# Simmons low-bias conductance of a rectangular barrier: limits and scaling

## Statement

Two metals share a Fermi level and are separated by a rectangular barrier of height $\phi$ above that level and thickness $d$. The electron mass in the barrier is $m$, $e>0$ is the elementary charge, and $g=G/A$ is the conductance per area at zero temperature and vanishing bias, summed over both spins. Define

$$\kappa=\frac{\sqrt{2m\phi}}{\hbar},\qquad Q=\sqrt{\kappa^2+k_F^2}.$$

The model has three premises.

1. The wavevector $\mathbf k$ parallel to the interfaces is conserved.
2. For each spin, both metals have one state per $\mathbf k$ at the Fermi level inside the disc $|\mathbf k|<k_F$, and none outside.
3. The transmission is the exponential $T(k)=\exp\!\left(-2d\sqrt{\kappa^2+k^2}\right)$ with prefactor one.

Then

$$g=\frac{e^2}{4\pi h d^2}\Big[(1+2\kappa d)e^{-2\kappa d}-(1+2Qd)e^{-2Qd}\Big].\tag{1}$$

For $\kappa d\gg1$ and $k_F^2d/\kappa\gg1$ this becomes the Simmons low-bias conductance

$$g_S=\frac{e^2\kappa}{2\pi h d}\,e^{-2\kappa d}.\tag{2}$$

The limits of (1) are listed below. In each row the parameters not named are held fixed, $k_F$ included.

| Limit | Leading $g$ | Factor with first correction |
|---|---|---|
| $d\to\infty$ | $g_S$ | $1+\dfrac{1}{2\kappa d}$ |
| $d\to0$ | $\dfrac{e^2k_F^2}{2\pi h}$ | $1-\dfrac{4d\,(Q^3-\kappa^3)}{3k_F^2}$ |
| $\phi\to0$ or $m\to0$, after $k_F\to\infty$ | $\dfrac{e^2}{4\pi h d^2}$ | $1-2\kappa^2d^2$ |
| $\phi\to\infty$ or $m\to\infty$ | $\dfrac{e^2k_F^2}{2\pi h}e^{-2\kappa d}$ | $1-\dfrac{k_F^2d}{2\kappa}$ |
| $k_F\to0$ | $\dfrac{e^2k_F^2}{2\pi h}e^{-2\kappa d}$ | $1-\dfrac{k_F^2d}{2\kappa}$ |
| $k_F\to\infty$ | $\dfrac{e^2(1+2\kappa d)}{4\pi h d^2}e^{-2\kappa d}$ | $1-\dfrac{1+2Qd}{1+2\kappa d}e^{-2(Q-\kappa)d}$ |

In barrier height, the Simmons form therefore occupies a window between two other laws:

$$\frac{1}{2d}\ll\kappa\ll k_F^2d.\tag{3}$$

At a finite bias $V$, let $\kappa d\to\infty$ and $k_F\to\infty$ with $z=\kappa d\,eV/(2\phi)$ fixed. The current density is then

$$J=g_SV\,\frac{\sinh z}{z}.\tag{4}$$

Its small-bias factor is $1+z^2/6$, and its form for $z\gg1$ is $g_SV\,e^{z}/(2z)$.

## Numbers for a vacuum gap between a Cr tip and an Fe surface

The gap is $d=$ 0.6 nm and $m$ is the free-electron mass. The height is the work function of polycrystalline Fe, 4.36 eV (compiled value, Tran 2019). The Cr side is assumed to have the same height, which makes the barrier rectangular. The disc radius is assumed to be $k_F=$ 12 nm$^{-1}$ for both metals and both spins. The results are those of this model junction.

These inputs give $\kappa=$ 10.7 nm$^{-1}$ and $\kappa d=$ 6.42. The two ratios that place the junction in window (3) are $2\kappa d=$ 12.8 and $k_F^2d/\kappa=$ 8.08. Two further gaps show the scaling with $d$.

| $d$ (nm) | $\kappa d$ | $g_S$ (S m$^{-2}$) | $1+1/(2\kappa d)$ | Cutoff factor | $g$ from (1) (S m$^{-2}$) |
|---|---|---|---|---|---|
| 0.4 | 4.28 | 3.17 × 10¹⁰ | 1.117 | 0.9804 | 3.47 × 10¹⁰ |
| 0.6 | 6.42 | 2.92 × 10⁸ | 1.078 | 0.9977 | 3.15 × 10⁸ |
| 0.8 | 8.56 | 3.04 × 10⁶ | 1.058 | 0.9997 | 3.22 × 10⁶ |

The cutoff factor is the last entry of the table of limits. The product of $g_S$ and the two factors is (1) without further approximation. Widening the gap from 0.6 nm to 0.8 nm divides $g$ by 97.8.

The crossovers are located as follows, with all other parameters at their values above.

| Crossover | Criterion | Value |
|---|---|---|
| thickness, from the thick side | $\kappa d=1/2$ | $d=$ 0.0467 nm |
| thickness, from the thin side | $d=3k_F^2/[4(Q^3-\kappa^3)]$ | $d=$ 0.0369 nm |
| height, lower end of the window | $\phi=\hbar^2/(8md^2)$ | $\phi=$ 0.0265 eV |
| height, upper end of the window | $\phi=\hbar^2k_F^4d^2/(2m)$ | $\phi=$ 284 eV |
| disc radius | $k_F=\sqrt{\kappa/d}$ | $k_F=$ 4.22 nm$^{-1}$ |
| bias | $z=1$, or $eV=2\phi/(\kappa d)$ | $V=$ 1.36 V |

At a bias of 0.1 V, $z=$ 0.0736 and the leading bias correction $z^2/6$ is 9.03 × 10⁻⁴.

## Dimensional analysis

In linear response, a bias $V$ opens an energy interval $eV$. Each channel carries the current $(e/h)\,T\,eV$, so $g$ is $e^2/h$ times a number of transmitted channels per area. That number depends on the lengths $d$, $1/\kappa$ and $1/k_F$ alone, because $m$, $\phi$ and $\hbar$ enter $T$ through $\kappa$. Hence

$$g=\frac{e^2}{h d^2}\,\Phi(\kappa d,\,k_Fd).\tag{5}$$

The change $d\to\lambda d$, $\phi\to\phi/\lambda^2$, $k_F\to k_F/\lambda$ at fixed $m$ leaves both arguments unchanged and multiplies $g$ by $\lambda^{-2}$. A junction whose area also grows by $\lambda^2$ keeps its total conductance.

Let $\alpha_p=\partial\ln g/\partial\ln p$ be the local exponent of parameter $p$. Differentiating the scaling relation at $\lambda=1$ gives

$$\alpha_d-2\alpha_\phi-\alpha_{k_F}=-2.$$

For $k_F\to\infty$ the last exponent on the left vanishes, and (1) gives

$$\alpha_\phi=\alpha_m=-\frac{2(\kappa d)^2}{1+2\kappa d},\qquad \alpha_d=-2-\frac{4(\kappa d)^2}{1+2\kappa d}.$$

These satisfy the relation. For $\kappa d\to0$ they tend to $0$ and $-2$, which is the power law $d^{-2}$. For $\kappa d\to\infty$ they approach $\tfrac12-\kappa d$ and $-1-2\kappa d$, the exponents of $g_S$. At the 0.6 nm gap the expressions for $k_F\to\infty$ give $\alpha_\phi=$ −5.95 and $\alpha_d=$ −13.9.

## Proof of the conductance formula

Summing over parallel wavevectors and two spins gives

$$g=\frac{2e^2}{h}\int_{k<k_F}\frac{d^2k}{(2\pi)^2}\,T(k)=\frac{e^2}{\pi h}\int_0^{k_F}k\,e^{-2d\sqrt{\kappa^2+k^2}}\,dk.$$

Substitute $q=\sqrt{\kappa^2+k^2}$, so that $k\,dk=q\,dq$:

$$g=\frac{e^2}{\pi h}\int_\kappa^Q q\,e^{-2dq}\,dq
=\frac{e^2}{\pi h}\left[-\left(\frac{q}{2d}+\frac{1}{4d^2}\right)e^{-2dq}\right]_\kappa^Q .$$

Inserting the limits yields (1).

## Proof of the limits

**Thick barrier and wide disc.** Since $Q>\kappa$, the second term of (1) is exponentially smaller than the first as $d\to\infty$. The first term equals $g_S[1+1/(2\kappa d)]$. One minus the ratio of the second term's magnitude to the first is the cutoff factor, which tends to one for $k_F\to\infty$. The correction $1/(2\kappa d)$ equals one at $\kappa d=1/2$, which sets the crossover from the thick side and the lower height $\hbar^2/(8md^2)$.

**Low barrier.** With $k_F\to\infty$ taken first, set $x=\kappa d$ and expand the first term:

$$(1+2x)e^{-2x}=1-2x^2+O(x^3).$$

Because $\kappa^2=2m\phi/\hbar^2$, the correction is linear in $\phi$ and in $m$. It reaches the size of the leading term at $x=1/\sqrt2$, next to the value $x=1/2$ found from the other side. The two leading terms themselves do not meet: their ratio $2xe^{-2x}$ has the maximum $1/e$.

**Thin barrier.** For $d\to0$, use $T=1-2d\sqrt{\kappa^2+k^2}+O(d^2)$ and

$$\int_0^{k_F}k\,dk=\frac{k_F^2}{2},\qquad \int_0^{k_F}k\sqrt{\kappa^2+k^2}\,dk=\frac{Q^3-\kappa^3}{3}.$$

The ratio of the second contribution to the first is $-4d(Q^3-\kappa^3)/(3k_F^2)$. The leading term is the Sharvin conductance per area, $e^2/h$ times the number of channels in the disc for two spins. Setting the correction to one in magnitude gives the thickness crossover from the thin side.

**High barrier or narrow disc.** For $k_F\ll\kappa$,

$$2d\sqrt{\kappa^2+k^2}=2\kappa d+\frac{dk^2}{\kappa}+O\!\left(\frac{dk^4}{\kappa^3}\right).$$

Let $\kappa d\to\infty$ with $c=k_F^2d/\kappa$ fixed. The remainder is then of order $c^2/(\kappa d)$ and vanishes, so

$$g\to\frac{e^2}{\pi h}e^{-2\kappa d}\int_0^{k_F}k\,e^{-dk^2/\kappa}\,dk=g_S\left(1-e^{-c}\right).\tag{6}$$

For $c\gg1$ this is $g_S$. For $c\ll1$ it is $g_S\,c\,(1-c/2)$, which equals $e^2k_F^2e^{-2\kappa d}/(2\pi h)$ times $1-k_F^2d/(2\kappa)$. The same first correction holds for $k_F\to0$ at any fixed $\kappa d$, since the remainder above contributes at order $k_F^4$.

The two leading terms are equal at $c=1$, that is at $k_F=\sqrt{\kappa/d}$ or $\kappa=k_F^2d$. At this point (6) gives $g=(1-1/e)\,g_S$. Equation (2) thus counts the channels of a disc of radius $\sqrt{\kappa/d}$, each transmitting $e^{-2\kappa d}$.

The plot below shows the ratio of (1) to the Simmons form (2) against barrier height, at fixed $d=$ 0.6 nm and $k_F=$ 12 nm$^{-1}$ and with the free-electron mass. The ratio stays close to one well inside window (3). It rises to about 2 at the lower end and falls to about 0.63 at the upper end, and the departures grow beyond both.

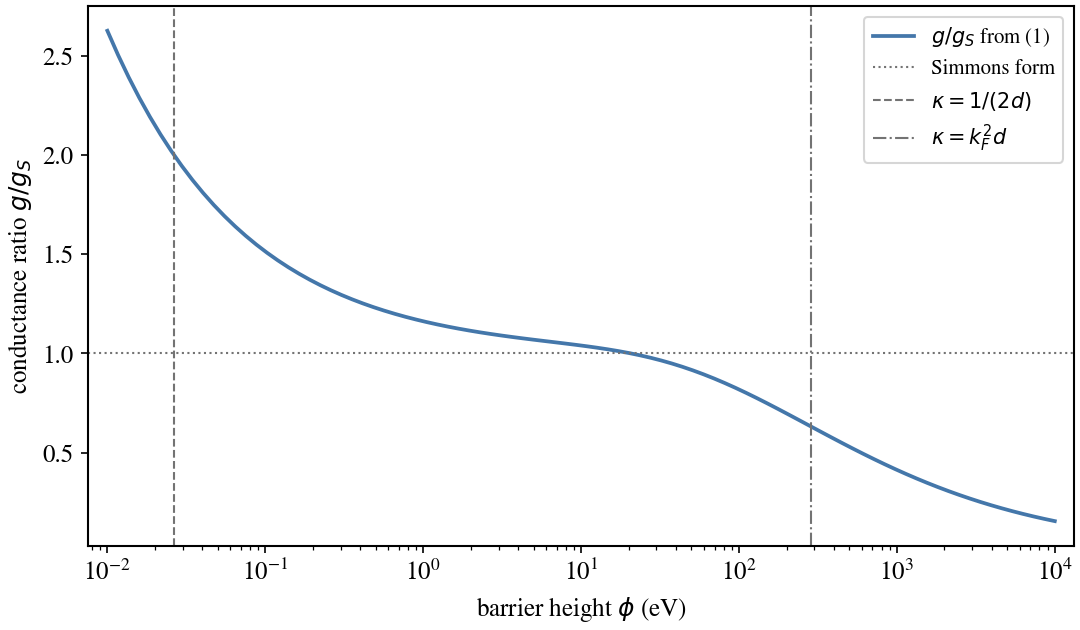

## Proof of the bias dependence

Measure the energy $\varepsilon$ from the midpoint of the two Fermi levels, which lie at $\pm eV/2$. The bias tilts the barrier top to $\phi+eVt$, where $t$ runs from $-1/2$ to $1/2$ across the gap. The exponential transmission becomes $e^{-S}$ with

$$S=2d\int_{-1/2}^{1/2}\sqrt{\kappa^2\left(1+\frac{eVt-\varepsilon}{\phi}\right)+k^2}\;dt.$$

Set $k^2=\kappa w/d$. At fixed $z$ and $w$, the ratios $eV/\phi=2z/(\kappa d)$ and $k^2/\kappa^2=w/(\kappa d)$ both vanish as $\kappa d\to\infty$. Expanding the root, the term in $t$ averages to zero and

$$S=2\kappa d+w-\frac{\kappa d\,\varepsilon}{\phi}+O\!\left(\frac{1}{\kappa d}\right).$$

The integral over $w$ from $0$ to $\infty$ gives one and reproduces $g_S$. With $\varepsilon=eV\eta$, the energy integral is

$$\frac{J}{g_SV}=\int_{-1/2}^{1/2}e^{2z\eta}\,d\eta=\frac{\sinh z}{z},$$

which is (4). Its expansion $1+z^2/6+O(z^4)$ contains no odd power of $V$, so the leading correction to the conductance is quadratic in the bias.